# Sliding the projection to the middle

Projection in imaginary time applies $e^{-\beta H}$ to a trial state $|T\rangle$, which suppresses its excited part. The energy is then often calculated as

$$E=\frac{\langle T|H e^{-\beta H}|T\rangle}{\langle T|e^{-\beta H}|T\rangle},$$

with $|T\rangle$ on the left and the projected state on the right. Two different states appear, yet $E$ never falls below the ground-state energy $E_0$. A model with only two levels, a distance $\Delta$ apart, shows why.

Describe each state by one real number, its excited amplitude divided by its ground amplitude: $x$ for the left state, $y$ for the right. The energy between them is

$$\frac{E-E_0}{\Delta}=\frac{xy}{1+xy}.$$

Every pair of states is a point in the plane, and the colour gives its energy.

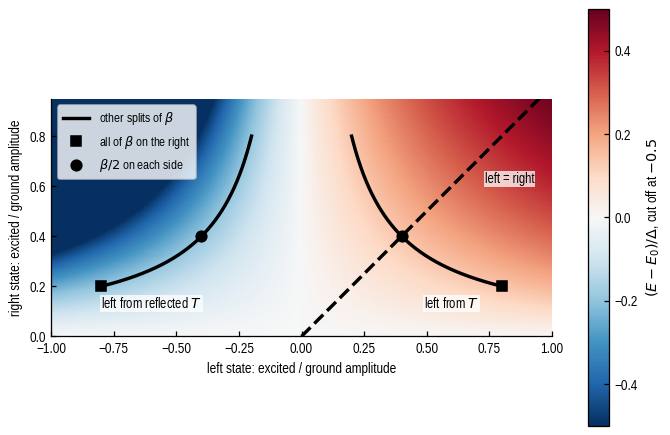

Start at the right-hand square. The left state is $|T\rangle$ itself, and the right state has received the whole projection. The square's height is a quarter of its horizontal position, so $e^{-\beta\Delta}=1/4$.

Since $H$ commutes with $e^{-\beta H}$, any part of the projection may slide past $H$ and act on the left state instead. This divides $x$ by some factor and multiplies $y$ by the same factor. The product $xy$ stays fixed, so the point travels along the solid curve without changing colour.

Follow the curve to the dashed line. There each side has received $\beta/2$, and the two states have become one. Read its amplitude ratio $r$ at the circle: $r^2/(1+r^2)$ comes to about 0.14. This is the ordinary energy expectation value of an actual state, and no state can have one below $E_0$. The square has the same colour, so it obeys the same bound.

The crossing also tells us *whose* energy we have calculated. Go horizontally from the square to the dashed line instead. You arrive at the fully projected state paired with itself, where the red is paler: $0.2^2/(1+0.2^2)\approx0.04$. The estimator contains the full $\beta$, but it reports the energy of the state projected by only half of it.

Now reverse the sign of the excited amplitude in the left state. This reflected $|T\rangle$ has the same energy expectation value as $|T\rangle$, and its curve, on the left of the figure, also keeps a single colour. But that colour is blue, and the curve never meets the dashed line. At its circle the two states have equal and opposite ratios. Each alone lies $0.14\,\Delta$ above $E_0$; the energy between them is $-0.16/(1-0.16)\approx-0.19$ in units of $\Delta$, below the ground state.

In this model, any two ratios of the same sign give an energy above $E_0$. Starting with the same state on both sides secures the bound without any knowledge of signs, and the argument holds for any number of levels: half the projection can always be moved across.